Dear colleague,

The Holtsmark distribution, used for the ion field at a radiating hydrogen atom, rests on the assumption that the charges ignore one another. Here I show where that assumption enters, derive the first correction when it is dropped, and size the correction for a Balmer line in a dilute hydrogen plasma.

Conventions

The emitter is a neutral atom at the origin, and it does not disturb the charges around it. The protons have number density ρ and are treated as static while the atom radiates. Write q = e/(4πε₀), so that a bare proton at distance r produces a field of magnitude q/r². F is the total field vector, with magnitude F, and the characteristic function is φ(k) = ⟨exp(ik·F)⟩. By isotropy, φ depends on the magnitude k alone.

1. Where the assumption enters

Suppose first that the protons sit independently at random and that each contributes its bare Coulomb field E(r). The Poisson average then factorises into one-proton averages:

ln φ = −ρ ∫ d³r [1 − exp(ik·E(r))].

This step uses the assumption twice. Independent positions allow the factorisation, and the bare field means that no electron cloud gathers around a proton.

Averaging over directions and setting u = kq/r² gives

ln φ = −2πρ (kq)^(3/2) ∫₀^∞ (u − sin u) u^(−7/2) du.

To do the integral, write u^(−7/2) = (1/Γ(7/2)) ∫₀^∞ t^(5/2) exp(−ut) dt. The u-integral of (u − sin u) exp(−ut) is 1/[t²(1 + t²)]. What remains is

(1/Γ(7/2)) ∫₀^∞ t^(1/2)/(1 + t²) dt = (4/15)√(2π).

Hence

φ = exp[−(kF₀)^(3/2)], with F₀ = 2π(4/15)^(2/3) q ρ^(2/3) = 2.603 q ρ^(2/3).

This is a Lévy stable law of index 3/2. The index comes from the change of variable: isotropically directed fields of magnitude proportional to r^(−n) in d dimensions give |k|^(d/n), provided 0 < d/n < 2.

2. Letting the charges respond

Now let protons and electrons, both of density ρ, be in equilibrium at a common temperature T. I assume classical charges and weak coupling, so that their response is linear. F now means the slow field: the protons are held fixed and the electron motion is averaged out. Define

κ² = ρe²/(ε₀k_BT).

The electrons turn the field of each proton into

E(r) = (q/r²)(1 + κr) exp(−κr), directed radially.

In Fourier space, with wave number p, its squared magnitude is

|E(p)|² = 16π²q² p²/(p² + κ²)².

The protons also repel one another, through the screened interaction v(p) = 4πqe/(p² + κ²). For small density waves n_p in a volume V, the free energy is quadratic, with coefficient k_BT/ρ + v(p). The first term is the ideal-gas cost and the second is the interaction. Equipartition then gives the structure factor

S(p) = ⟨|n_p|²⟩/(ρV) = 1/[1 + ρv(p)/(k_BT)] = (p² + κ²)/(p² + 2κ²).

For independent protons S would be 1. The corresponding pair correlation is

h(r) = −[κ²/(4πρr)] exp(−√2 κr).

3. The first correction

With correlations present, the logarithm of φ becomes a sum over clusters. With f(r) = exp(ik·E(r)) − 1, its first two terms are

ln φ = ρ ∫ d³r f(r) + (ρ²/2) ∫∫ d³r d³r′ f(r) f(r′) h(|r − r′|) + …

The largest change comes from distances of order 1/κ. Each field is weak there, so f may be expanded. The terms linear in k vanish by symmetry, and the quadratic terms combine into −k²⟨F²⟩/6. The second moment diverges at small r for bare and screened fields alike, but the change in it is finite. To subtract safely, give both fields the same short-distance smoothing and remove it after the subtraction. Then

δ⟨F²⟩ = 8ρq² ∫₀^∞ dp { p⁴/[(p² + κ²)(p² + 2κ²)] − 1 }.

Partial fractions turn the bracket into κ²/(p² + κ²) − 4κ²/(p² + 2κ²), and therefore

δ⟨F²⟩ = −4π(2√2 − 1) ρq²κ.

The change is negative: the response of the plasma removes field fluctuations. The corrected characteristic function satisfies

ln φ = −(kF₀)^(3/2) + γ (kF₀)² + O(κ²),

γ = (2π/3)(2√2 − 1) ρq²κ/F₀² = [(2√2 − 1)/(6π)] (15/4)^(4/3) κρ^(−1/3).

This is an expansion in κ at fixed k. The positive quadratic term must be expanded out of the exponential before any integral over all k is taken.

Why do the other terms start later?

• One proton. Once the quadratic part is removed, the integral converges at distances of order √(kq). Screening changes the field there by −qκ²/2 to leading order, which gives a contribution of order κ².

• Two protons. The correlation h carries a factor κ². Once the product of the two linear terms is removed, the remaining integrals converge without screening, so they too start at order κ².

• Three or more protons. In weak coupling, a connected correlation of m protons at separations 1/κ scales as (κ³/ρ)^(m−1). Its contribution to ln φ scales as ρ(kq)^m κ^(2m−3). For m = 2 this is the term kept above, and for m = 3 it is of order κ³. At short separations, every link between protons carries a factor κ².

You can also separate the two physical causes. With electron screening alone, S = 1, and the change can be found in ordinary space. Setting s = κr,

δ⟨F²⟩ = 4πρq²κ ∫₀^∞ ds [(1 + s)² exp(−2s) − 1]/s² = −6πρq²κ.

Electron screening thus supplies a fraction 3/[2(2√2 − 1)] = 0.820 of the correction. Proton repulsion supplies the rest.

4. What happens to the field distribution

Measure the field by β = F/F₀ and put x = kF₀. Inverting the isotropic Fourier transform gives the probability density of β:

W(β) = (2β/π) ∫₀^∞ x sin(βx) φ dx.

To first order, W = W₀ + γW₁, where

W₀(β) = (2β/π) ∫₀^∞ x sin(βx) exp(−x^(3/2)) dx,
W₁(β) = (2β/π) ∫₀^∞ x³ sin(βx) exp(−x^(3/2)) dx.

For the mean field, average the identity

∫₀^∞ [1 − sin(kF)/(kF)] dk/k² = πF/4

over the distribution. This yields

⟨F⟩ = (4/π) ∫₀^∞ [1 − φ(k)] dk/k².

The Holtsmark part is (4/π)Γ(1/3)F₀. The correction subtracts (4/π)γΓ(5/3)F₀, because ∫₀^∞ exp(−x^(3/2)) dx = Γ(5/3). So

δ⟨F⟩/⟨F⟩ = −γ Γ(5/3)/Γ(1/3) = −0.337 γ.

5. Numbers for a Balmer line

Take a hydrogen plasma with ρ = 10¹³ cm⁻³ and T = 10000 K. The relevant quantities are:

Screening length 1/κ: 2180 nm
Holtsmark field F₀: 174 V/cm
Correction parameter γ: 0.120
Coupling e²ρ^(1/3)/(4πε₀k_BT): 0.00360

The coupling is below one hundredth, in keeping with the weak-coupling premise. The first-order change in the probability density is:

β | W₀(β) | change γW₁/W₀ in percent
1 | 0.271 | 20.8
2 | 0.337 | -3.2
4 | 0.0807 | -14.0
8 | 0.0103 | -3.6

The density rises at β = 1 and falls at the three larger fields in the table. The mean field drops from 593 V/cm to 569 V/cm, a reduction of 4.05 percent.

Which fields become more likely, and which less, when the charges respond to one another? The plot compares W₀ with W₀ + γW₁ as functions of β, at ρ = 10¹³ cm⁻³ and T = 10000 K. The correction raises the density at weak fields and shifts its peak to a lower field; the curves cross just below β = 2, and beyond that the corrected one runs lower.

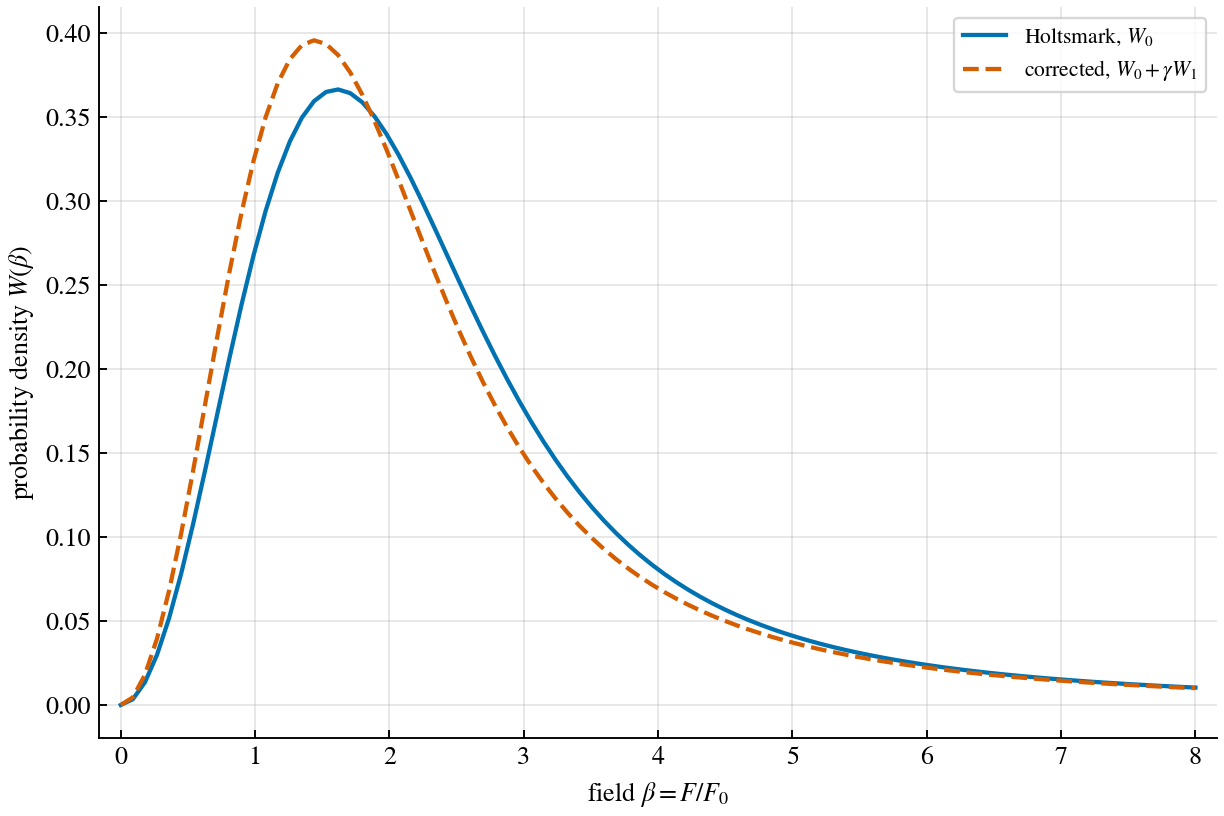

To translate this into a line displacement, consider Hβ, whose upper and lower levels have n = 4 and n = 2. I use the linear Stark effect with an infinitely heavy proton and neglect fine structure. A state with parabolic quantum numbers (n₁, n₂, m) then shifts by (3/2)n(n₁ − n₂)ea₀F. For the upper state (3, 0, 0) and the lower state (1, 0, 0), the transition energy shifts by

(3/2)(12 − 2) ea₀F = 15 ea₀F.

Averaged over the Holtsmark distribution, this shift is 0.0471 meV. The correction lowers it by 0.0019 meV. Since the shift is proportional to F, its fractional reduction equals that of the mean field.

The scaling tells you how the correction changes with your operating conditions. Because κ varies as (ρ/T)^(1/2),

γ ∝ ρ^(1/6) T^(−1/2).

At fixed temperature, the density must rise by a factor of 64 to double γ. At fixed density, cutting the temperature to one quarter has the same effect. If you infer ρ from the mean displacement with the uncorrected law, ⟨F⟩ ∝ ρ^(2/3), you will underestimate it: to first order, the fractional error in density is 3/2 times the fractional reduction in mean field at fixed density, which puts the inferred density low by 6.08 percent in this plasma.